## The half-space equation

**Student:** A diffuse surface removes part of Pippard's integral. Why should the bulk response still fix the penetration depth?

**Lecturer:** State the problem first, in SI units. A clean superconductor fills $z>0$ and responds linearly to a static field. Take $\mathbf A=A(z)\hat{\mathbf x}$, in the gauge where $A$ vanishes deep inside, so that $B_y=A'(z)$. With London depth $\lambda_L$ and coherence length $\xi_0$, Pippard's law is

$$\mu_0\mathbf j(\mathbf r)=-\frac{3}{4\pi\xi_0\lambda_L^2}\int_{z'>0}\frac{\mathbf R\,[\mathbf R\cdot\mathbf A(\mathbf r')]}{R^4}\,e^{-R/\xi_0}\,d^3r',\qquad \mathbf R=\mathbf r-\mathbf r'.$$

The restriction to $z'>0$ is our definition of a diffuse surface. Integrate over the plane at fixed $z'$, putting $R=u|z-z'|$, and use Ampère's law $\mu_0j_x=-A''$:

$$A''(z)=\int_0^\infty k(z-z')A(z')\,dz',\qquad z>0, \tag{1}$$

$$k(z)=\frac{3}{4\xi_0\lambda_L^2}\int_1^\infty\left(\frac1u-\frac1{u^3}\right)e^{-u|z|/\xi_0}\,du .$$

The bulk response is $K(q)=\int_{-\infty}^\infty k(z)e^{iqz}dz$. With $x=q\xi_0$,

$$K(q)=\frac{3}{2\lambda_L^2}\int_1^\infty\frac{1-u^{-2}}{u^2+x^2}\,du=\frac{3\left[(1+x^2)\arctan x-x\right]}{2\lambda_L^2x^3}. \tag{2}$$

It is even, smooth and positive, and it decreases with $|q|$ from $K(0)=\lambda_L^{-2}$. Define the penetration depth by

$$\lambda=\frac1{B_y(0)}\int_0^\infty B_y\,dz=-\frac{A(0)}{A'(0)} .$$

We shall show in two ways that

$$\boxed{\lambda=\frac{\pi}{\displaystyle\int_0^\infty\ln\left[1+\frac{K(q)}{q^2}\right]dq}} \tag{3}$$

## First route: Wiener–Hopf factorisation

**Student:** I cannot Fourier transform (1). It says nothing about $z<0$.

**Lecturer:** Then give the missing half a name. Assume that $A$, $A'$ and $A''$ are integrable. Let $c(z)$ be the right side of (1), evaluated for any real $z$, and define

$$F(q)=\int_0^\infty A\,e^{iqz}dz,\qquad G(q)=\int_{-\infty}^0c\,e^{iqz}dz .$$

$F$ is analytic in the upper half-plane and $G$ in the lower. Both are continuous up to the real axis and vanish at infinity. By the convolution theorem, $c$ has the transform $KF$. By (1), its part from $z>0$ is the transform of $A''$, which two integrations by parts turn into $-A'(0)+iqA(0)-q^2F$. Hence, for real $q$,

$$[q^2+K(q)]\,F(q)=iqA(0)-A'(0)+G(q). \tag{4}$$

**Student:** That is one equation for two unknown functions.

**Lecturer:** Analyticity supplies the other condition. Choose any $b>0$ and set

$$M(q)=\frac{q^2+K(q)}{q^2+b^2}.$$

Since $K>0$, the function $\ln M$ is real and smooth, and both it and its derivative are $O(q^{-2})$ at large $q$. Define

$$M_\pm(q)=\exp\left[\pm\frac1{2\pi i}\int_{-\infty}^\infty\frac{\ln M(p)}{p-q}\,dp\right],\qquad \pm\operatorname{Im}q>0 .$$

Each factor is analytic and free of zeros in its half-plane and tends to 1 at infinity. On the real axis the Plemelj formulas give $M_+M_-=M$. Equation (4) becomes

$$(q+ib)M_+F=\frac{iqA(0)-A'(0)+G}{(q-ib)M_-}.$$

The left side is analytic above the axis and the right side below it. They agree on the axis, so by Morera's theorem they form one entire function. Since $F\simeq iA(0)/q$ at large $|q|$, both sides tend to $iA(0)$. By Liouville's theorem the function equals that constant, so $F=iA(0)/[(q+ib)M_+]$.

Put $q=is$ with $s>0$ and use the evenness of $M$:

$$\int_0^\infty A\,e^{-sz}dz=\frac{A(0)}{s+b}\exp\left[-\frac s\pi\int_0^\infty\frac{\ln M(p)}{p^2+s^2}\,dp\right]. \tag{5}$$

**Student:** Must I now invert a Laplace transform to find $A'(0)$?

**Lecturer:** Large $s$ suffices. The left side is $A(0)/s+A'(0)/s^2+o(s^{-2})$. By dominated convergence the exponent on the right is $-(\pi s)^{-1}\int_0^\infty\ln M\,dp+o(s^{-1})$. Comparing the terms in $s^{-2}$ gives

$$\frac1\lambda=b+\frac1\pi\int_0^\infty\ln\frac{q^2+K(q)}{q^2+b^2}\,dq .$$

**Student:** Your arbitrary $b$ is still there.

**Lecturer:** It cancels. Integration by parts gives

$$\int_0^\infty\ln\left(1+\frac{b^2}{q^2}\right)dq=\int_0^\infty\frac{2b^2\,dq}{q^2+b^2}=\pi b. \tag{6}$$

Replace the first term $b$ by this integral divided by $\pi$. The two logarithms add to $\ln(1+K/q^2)$, which proves (3).

## Second route: a minimum and a determinant

**Student:** The logarithm entered through your choice of factors. Can you obtain it without analytic continuation?

**Lecturer:** Yes, from a determinant. Consider

$$E[A]=\int_0^\infty A'^2\,dz+\int_0^\infty\!\!\int_0^\infty A(z)\,k(z-z')\,A(z')\,dz\,dz' .$$

This quadratic form is positive because $K>0$. Varying it at fixed $A(0)$ gives (1), so the solution of (1) is its minimum. For that solution, integrating the first term by parts gives $E=-A(0)A'(0)$. Therefore

$$\frac1\lambda=\min_{A(0)=1}E[A].$$

Put the problem on a lattice of spacing $h$, with $A_n=A(nh)$ and $A_N=0$:

$$hE_h=\sum_{n=0}^{N-1}(A_{n+1}-A_n)^2+h^3\sum_{m,n=0}^{N-1}k_{m-n}A_mA_n .$$

**Student:** But $k(z)$ diverges at $z=0$. What is $k_0$?

**Lecturer:** Define the lattice kernel by the wave numbers that the lattice carries, $k_n=(2\pi)^{-1}\int_{-\pi/h}^{\pi/h}K(q)e^{iqnh}dq$, which is finite. We take as a premise that the lattice minimum tends to the continuum minimum when first $N\to\infty$ and then $h\to0$.

In the first sum every $A_n^2$ occurs twice, except $A_0^2$, which occurs once. Adding $A_0^2$ therefore gives $hE_h+A_0^2=\sum T_{mn}A_mA_n$, with the $N\times N$ Toeplitz matrix

$$T_{mn}=\frac1{2\pi}\int_{-\pi}^{\pi}t(\theta)\,e^{i(m-n)\theta}d\theta,\qquad t(\theta)=4\sin^2\frac\theta2+K(\theta/h)\,h^2.$$

Minimise at $A_0=1$ with a Lagrange multiplier $\mu$. The condition $\sum_nT_{mn}A_n=\mu\delta_{m0}$ shows that the minimum is $\mu$ and that $\mu=1/(T^{-1})_{00}$. Write $D_N=\det T$. Deleting the first row and column leaves the same Toeplitz matrix with size $N-1$, so Cramer's rule gives

$$1+h\min E_h=\frac{D_N}{D_{N-1}}. \tag{7}$$

**Student:** You have traded an integral equation for a determinant of unbounded size.

**Lecturer:** Its growth rate is enough. The ratio (7) is at least 1, and it cannot increase with $N$, because a larger $N$ admits more trial functions. It therefore converges, and $D_N^{1/N}$ has the same limit.

The eigenvalues of $T$ lie between the minimum and maximum of $t$, both positive. The Fourier coefficients of $t$ are absolutely summable, so the two ends of the lattice contribute a vanishing fraction of the trace of any power $T^l$. Thus

$$\frac1N\operatorname{tr}T^l\to\frac1{2\pi}\int_{-\pi}^\pi t^l\,d\theta .$$

Approximate the logarithm uniformly by polynomials on the range of $t$ and use $\ln D_N=\operatorname{tr}\ln T$. The result is Szegő's limit theorem:

$$\frac1N\ln D_N\to\frac1{2\pi}\int_{-\pi}^\pi\ln t\,d\theta .$$

Now subtract $\int_{-\pi}^\pi\ln[4\sin^2(\theta/2)]\,d\theta=0$, put $\theta=qh$, and call the limiting lattice minimum $1/\lambda_h$:

$$1+\frac h{\lambda_h}=\exp\left[\frac h\pi\int_0^{\pi/h}\ln\left(1+\frac{K(q)}{\hat q^2}\right)dq\right],\qquad \hat q=\frac2h\sin\frac{qh}2 . \tag{8}$$

Since $\hat q\ge2q/\pi$, the integrand lies below the integrable function $\ln[1+K\pi^2/(4q^2)]$. We may therefore let $h\to0$ inside the integral, where $\hat q\to q$. The terms of first order in $h$ give (3) again.

## The two limits

**Student:** Does (3) reproduce London's result?

**Lecturer:** For constant $K=\lambda_L^{-2}$, equation (6) makes the denominator $\pi/\lambda_L$, so $\lambda=\lambda_L$.

For the opposite limit, drop $u^{-2}$ in (2) and extend the integral down to $u=0$. For $q>0$ this gives

$$K(q)<\frac{a^3}{q},\qquad a^3=\frac{3\pi}{4\xi_0\lambda_L^2},$$

and the ratio of the two sides tends to 1 as $q\xi_0\to\infty$.

**Student:** But $a^3/q$ is unbounded, and both derivations used a bounded $K$.

**Lecturer:** So take the limit in the finished formula. Put $q=av$. As $\xi_0/\lambda_L\to\infty$, the product $a\xi_0$ diverges and $K/q^2$ tends to $v^{-3}$ from below. Dominated convergence applies, and

$$\int_0^\infty\ln(1+v^{-3})\,dv=3\int_0^\infty\frac{dv}{1+v^3}=\frac{2\pi}{\sqrt3}.$$

The depth in this extreme limit is

$$\lambda_\infty=\frac{\sqrt3}{2a}=\left(\frac{\sqrt3}{2\pi}\right)^{1/3}(\xi_0\lambda_L^2)^{1/3},$$

with a prefactor of 0.65. Because the kernel (2) lies below both $\lambda_L^{-2}$ and $a^3/q$, the full depth (3) exceeds both $\lambda_L$ and $\lambda_\infty$.

**Student:** How much of that depends on the surface being diffuse?

**Lecturer:** Define a specular surface by continuing $A$ as an even function and integrating over all space. The kink at $z=0$ adds $2\delta(z)A'(0)$ to the right side of (1), so the transform of $A$ is $-2(q^2+K)^{-1}A'(0)$. Inverting at $z=0$ gives

$$\lambda_s=\frac2\pi\int_0^\infty\frac{dq}{q^2+K(q)} . \tag{9}$$

For constant $K$ this is again $\lambda_L$. In the extreme limit it becomes

$$\lambda_{s,\infty}=\frac2{\pi a}\int_0^\infty\frac{v\,dv}{1+v^3}=\frac4{3\sqrt3\,a},\qquad\text{so}\qquad\frac{\lambda_\infty}{\lambda_{s,\infty}}=\frac98 .$$

**Student:** And at finite $\xi_0/\lambda_L$?

**Lecturer:** Take an etched single crystal of a model wiring metal, treated as a clean half-space, with assumed values $\lambda_L$ = 15 nm and $\xi_0$ = 1500 nm. The model's depths are:

| Surface | Full kernel (2) | Extreme limit |
|---|---|---|
| Diffuse, from (3) | 48.1 nm | 45.3 nm |
| Specular, from (9) | 41.6 nm | 40.3 nm |

With the full kernel the diffuse depth is 1.16 times the specular one, which is above 9/8. For spacings of 10, 1 and 0.1 nm, the lattice formula (8) gives 43.13, 47.56 and 48.01 nm, approaching the diffuse value of 48.06 nm.

The plot below follows the four depths of the table as $\xi_0$ varies at fixed $\lambda_L$ = 15 nm, with a vertical line at our model metal. For $\xi_0\ll\lambda_L$ the surface hardly matters, and both full depths tend to $\lambda_L$. For $\xi_0\gg\lambda_L$ each approaches its extreme limit from above; on these logarithmic axes the two limits are parallel lines of slope 1/3, separated by the factor 9/8.

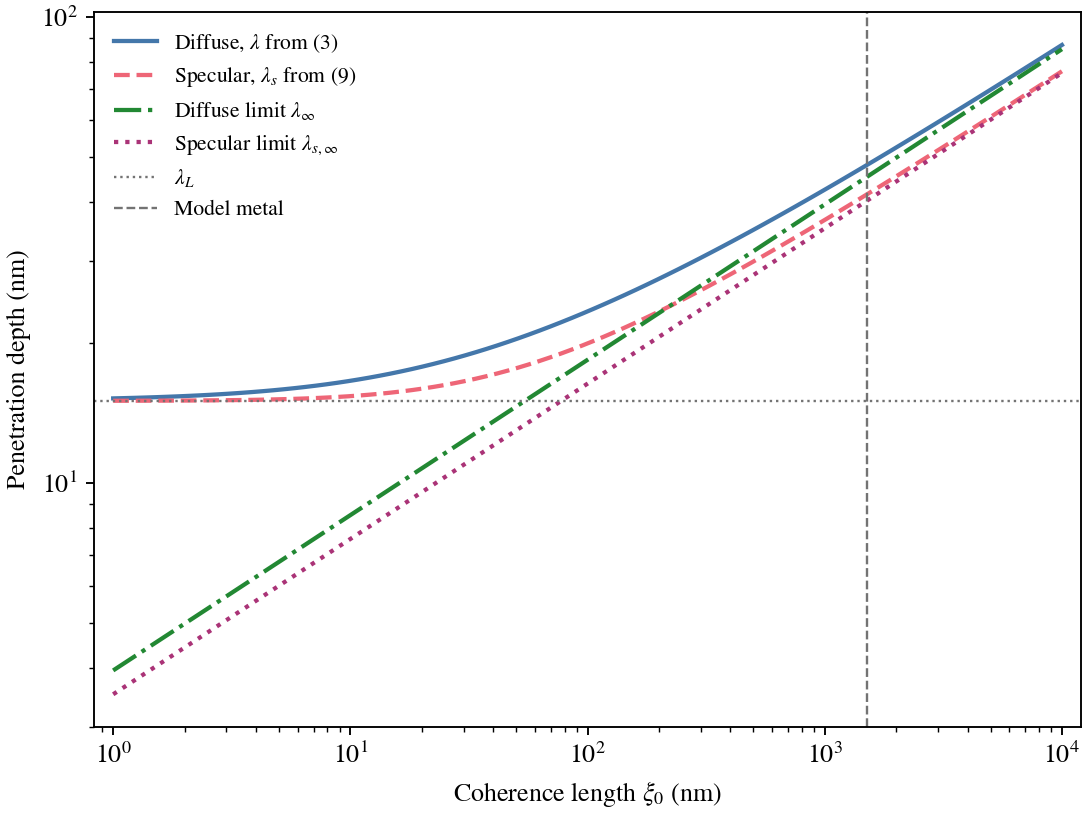

## What each route assumes

**Student:** Do the two derivations rest on the same premises?

**Lecturer:** They share the physical ones: static linear response, a half-space with a plane surface, and a bulk kernel that is cut off at that surface and otherwise unchanged. Both take $K$ to be even, smooth, bounded and positive.

The first route adds that $A$, $A'$ and $A''$ are integrable, which controls $F$ and $G$ at infinity. It uses smoothness for the Plemelj formulas. It uses positivity to make $\ln M$ real and single-valued, so that the factors have no zeros and Liouville's theorem leaves one constant. Through (5) it determines the whole field profile for a given $A(0)$.

The second route uses evenness to derive (1) from $E$, and positivity to make the solution a minimum and keep the eigenvalues of $T$ away from zero. It adds the premise that the lattice minimum converges to the continuum one, with $N\to\infty$ taken before $h\to0$. It needs no analytic continuation, and it gives $\lambda$ without constructing the profile.

**Student:** Then where did the diffuse surface enter?

**Lecturer:** In the first route it made $c(z)$ the convolution of the bulk kernel with $A$ continued by zero. In the second it made the entries of $T$ depend on $m-n$, so that removing the surface site left the same matrix, one size smaller. In both, the cutoff brings in no function besides $K(q)$, and so the bulk response fixes $\lambda$.